CONVERTER RESOLUTION FOR LOSSLESS CROSSPOINT DOT PRODUCTS
Solution key

QUESTION

A crosspoint column sums the currents of N cells. Row i carries the voltage x_i V_u, where x_i is an unsigned b_x-bit integer. Its cell has the conductance w_i G_u, where w_i is an unsigned b_w-bit integer. N, b_x and b_w are integers of at least 1. Wire resistance, noise and device spread are set to zero, and code w = 0 means zero conductance. The converter is uniform, its step equals one unit product, and every integer from zero to full scale has its own code. Find the number of bits B, its limits in N, b_x and b_w, and the crossovers. Evaluate for a model column of binary HfO2 cells with one-bit inputs and N = 128.

Notation: X = 2^b_x, W = 2^b_w, P = (X − 1)(W − 1), M = NP. ln is the natural logarithm, and ⌈ ⌉ and ⌊ ⌋ round up and down to an integer.

(a) DIMENSIONAL ANALYSIS AND GENERAL RESULT [5 marks]

By Ohm's and Kirchhoff's laws the column current is

I = Σ (x_i V_u)(w_i G_u) = I_u S, with I_u = V_u G_u and S = Σ x_i w_i.

S is an integer. Each product lies between 0 and P, so S runs from 0 to M, and both ends are reached. The full-scale current is M I_u and the converter step is I_u. Their one dimensionless ratio is M, so B depends on N, b_x and b_w through M alone. A change of V_u or G_u rescales range and step together and leaves B unchanged.

The integers from 0 to M require M + 1 codes, and B bits supply 2^B. Hence 2^B ≥ M + 1, and the smallest such integer is

B = ⌈R⌉, R = log₂(M + 1) = log₂[N(2^b_x − 1)(2^b_w − 1) + 1].

With thresholds at (k − ½)I_u, k = 1 … M, each sum lies at least I_u/2 from a threshold. At fixed full-scale current this margin is the fraction 1/(2M) of full scale, so it falls as 1/M.

Factoring M + 1 separates the contributions:

R = log₂N + b_x + b_w + log₂(1 − 1/X) + log₂(1 − 1/W) + log₂(1 + 1/M).

(b) NUMBER OF ROWS N [5 marks]

Large N, fixed word widths. Expanding the last logarithm gives

R = log₂N + log₂P + 1/(NP ln 2) + O(1/N²).

Doubling N adds log₂[(2M + 1)/(M + 1)] = 1 − 1/(2M ln 2) + O(1/M²) to R, with M taken before the doubling. The gain tends to one bit from below.

Small N. The lower end is N = 1, where M + 1 = XW − X − W + 2. For two wide words

R = b_x + b_w − (1/X + 1/W)/ln 2 + second-order terms in 1/X and 1/W.

The rounded result follows from the identity

(M + 1) − XW/2 = (X − 2)(W − 2)/2.

If both words have at least two bits, the right side is positive. Since also M + 1 < XW, B = b_x + b_w. If either word has one bit, the right side is zero and B = b_x + b_w − 1.

(c) WORD WIDTHS b_x AND b_w [5 marks]

Let K = N(W − 1), so that M + 1 = K(X − 1) + 1.

Large b_x, fixed K. Taking out the factor KX gives

R = b_x + log₂K − (1 − 1/K)/(X ln 2) + O(1/X²).

Each further input bit then costs one converter bit in the limit. For K = 1 the correction vanishes and R = b_x.

Small b_x. At b_x = 1, R = log₂(K + 1). The step to b_x = 2 adds

log₂[3 − 2/(K + 1)] = log₂3 − (2/3)/(K ln 2) + O(1/K²).

For K = 128 the unexpanded gain is 1.58 bits, so the second input bit costs more than one bit of R.

M is symmetric in b_x and b_w. The results for b_w follow by exchanging the two widths and replacing K by N(X − 1).

(d) CROSSOVERS [5 marks]

Steps of B. From NP + 1 ≤ 2^B, the largest column that B bits can serve is

N_max(B) = ⌊(2^B − 1)/P⌋.

Rows against words. Since log₂M = log₂N + log₂P, the two contributions are equal at N = P. For equal widths b this gives b = log₂(1 + √N), which is 3.62 at N = 128. The rows contribute more up to b = 3, and the words from b = 4.

Input word against the rest. X − 1 = K gives b_x = log₂(K + 1). For K = 128 this is 7.01, so the input factor is the larger one from b_x = 8 on.

The "+1". Dropping it changes R by about 1/(M ln 2) at large M, yet it can change B by a whole bit. If M lies strictly between 2^k and 2^(k+1), then M + 1 ≤ 2^(k+1), and both ceilings equal k + 1. If M = 2^k, then ⌈log₂M⌉ = k but ⌈log₂(M + 1)⌉ = k + 1. P is a product of odd numbers, so M = NP is a power of two if and only if P = 1 and N is a power of two. The extra bit therefore arises precisely for one-bit inputs and one-bit cells with N a power of two.

(e) NUMBERS FOR THE BINARY COLUMN [5 marks]

Here b_x = b_w = 1, P = 1 and M = 128:

codes required: M + 1 = 129
R = 7.0112
B = 8 bits

Seven bits give 128 codes, one too few. With all inputs at 1 and s cells on, S = s, so every integer from 0 to N occurs. Any seven-bit converter, uniform or not, must then give two different sums the same code.

The terms of part (a) show how R arises. Rows and words give log₂N + b_x + b_w = 9 bits. Each one-bit word removes one bit through log₂(1 − ½) = −1. The last term adds log₂(1 + 1/M) = 0.01123, for which the leading form 1/(M ln 2) gives 0.01127. This last term lifts R above 7 and B to 8.

The step positions are N_max(7) = 127 and N_max(8) = 255. The column is one row past the seven-bit limit: removing one row saves one bit, while rows can be added up to N_max(8) at no cost in bits.

Why does the column with N = 128 need an eighth bit? The plot shows R = log₂(M + 1) and, without the "+1", log₂M against N for b_x = b_w = 1, with N drawn as continuous. At N = 128 log₂M only just reaches 7 bits, whereas R reaches that line one row earlier, at N = 127, and already lies above it.

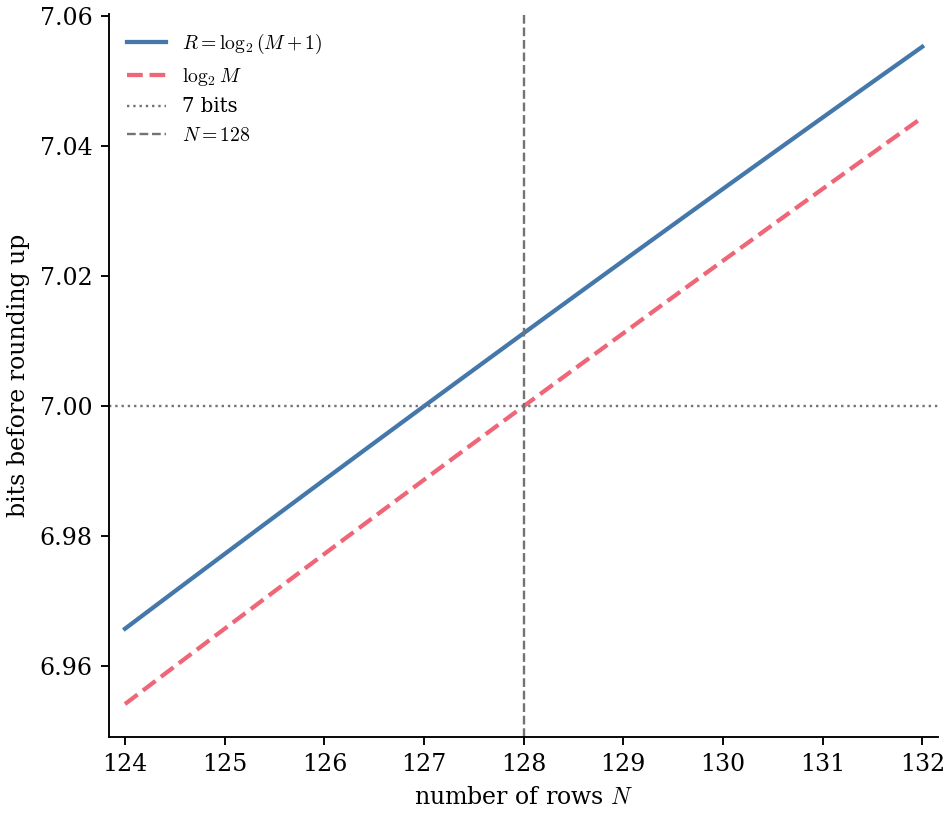

For an assumed unit voltage V_u = 0.1 V and an assumed on-state conductance G_u = 2 × 10⁻⁵ A/V, the model has

step I_u = 2.00 × 10⁻⁶ A
full scale M I_u = 2.56 × 10⁻⁴ A
threshold margin I_u/2 = 1.00 × 10⁻⁶ A, or 0.391 % of full scale.

Wider words at the same N, with b_x = b_w = b:

b = 1: M = 128, R = 7.01, B = 8
b = 2: M = 1152, R = 10.17, B = 11
b = 3: M = 6272, R = 12.61, B = 13
b = 4: M = 28800, R = 14.81, B = 15

FINAL ANSWER

B = ⌈log₂[N(2^b_x − 1)(2^b_w − 1) + 1]⌉. For one-bit inputs, binary cells and N = 128, B = 8 bits.